**1. An electron in a silicon-like valley is shut into a 20 Å film, in its lowest state. What does confinement cost it in panel (b)?**

The half-wave in (a) consists of two travelling waves, with $k=+\pi/t$ and $k=-\pi/t$ along the normal. These are the two dots. Each closed curve in (b) joins wavevectors of equal energy, counted from the valley bottom at the centre. Find the curve that passes almost through both dots: its label is the cost, about four times the thermal energy $k_BT\approx0.026$ eV at room temperature. The walls here are infinitely high; a realistic oxide barrier would let the wave leak out and lower this cost somewhat.

**2. Now cut the film differently, so that the electron's valley lies at 90° to the normal, then at 45°. What happens to the cost?**

The dots stay at $\pm\pi/t$, but the ellipses turn beneath them. In (d) the dots almost reach the outermost curve, so the cost is about five times that in (b). Since $E=\hbar^2k^2/2m_z$ with the same $k$, the mass $m_z$ along the normal must be about five times smaller.

At 45°, inverse masses average, and so do the energies. Count the curves outward in (c) to check that the dots sit midway in energy between the other two cases.

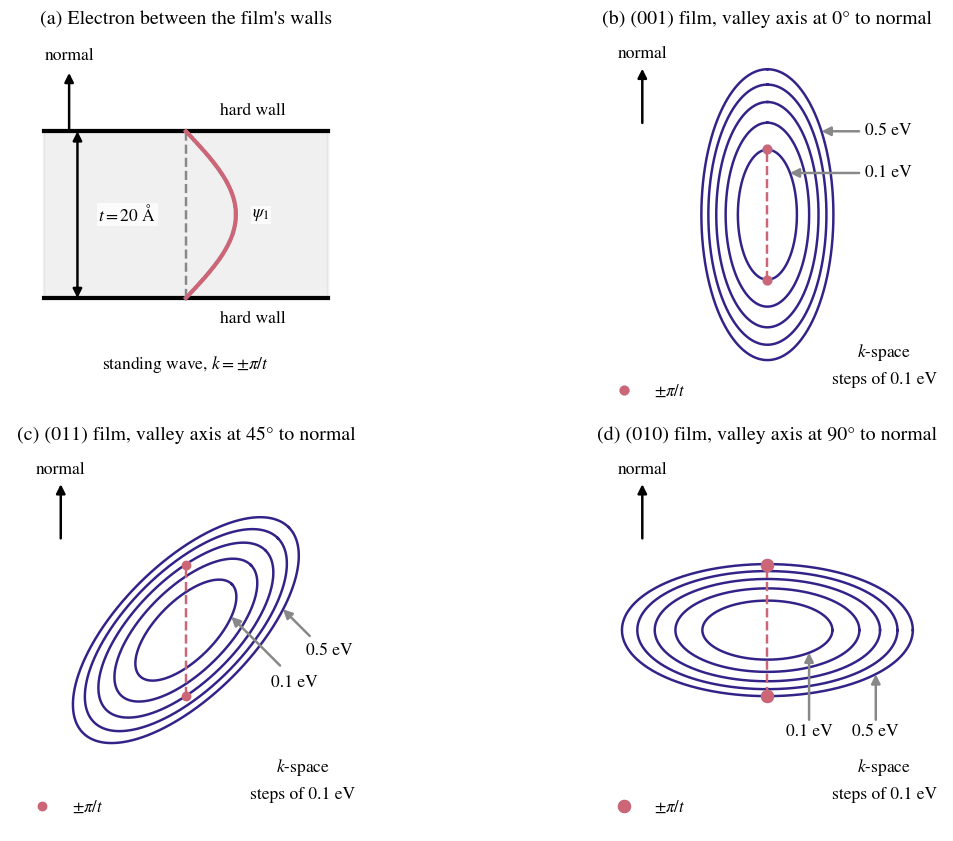

**3. Follow the upward-travelling wave in (c). Its wavevector points straight up the normal. Does the electron travel straight up?**

No. Its group velocity is $\nabla_k E/\hbar$, perpendicular to the energy curve and towards higher energy. At the upper dot the curve climbs to the right, by roughly 2 units for every 3 across. The perpendicular therefore leans left, 2 across for every 3 up. In a ray picture, crossing 20 Å upward carries the electron about 13 Å to the left.

At the lower dot the velocity is exactly reversed: down and to the right. The electron retraces one slanted line, with no net drift along the film.

**4. Give this electron a small wavevector $k_x$ to the right, along the film. Where do its two dots go?**

A smooth wall conserves $k_x$ and the energy, so both dots must lie on one vertical line and on one energy curve. For the wave to vanish at both walls, their separation must remain $2\pi/t$. The dashed line therefore slides right without changing length.

In (b) and (d) it slides horizontally. In (c) that would put its ends on different curves, so it must also move up. Its midpoint follows the line from the centre to the rightmost point of any ellipse, where a vertical chord shrinks to nothing. The two wavevectors along the normal are then no longer equal and opposite: reflection reverses the electron's velocity along the normal, but doesn't simply flip the sign of $k$ there.

Run time: a run of the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
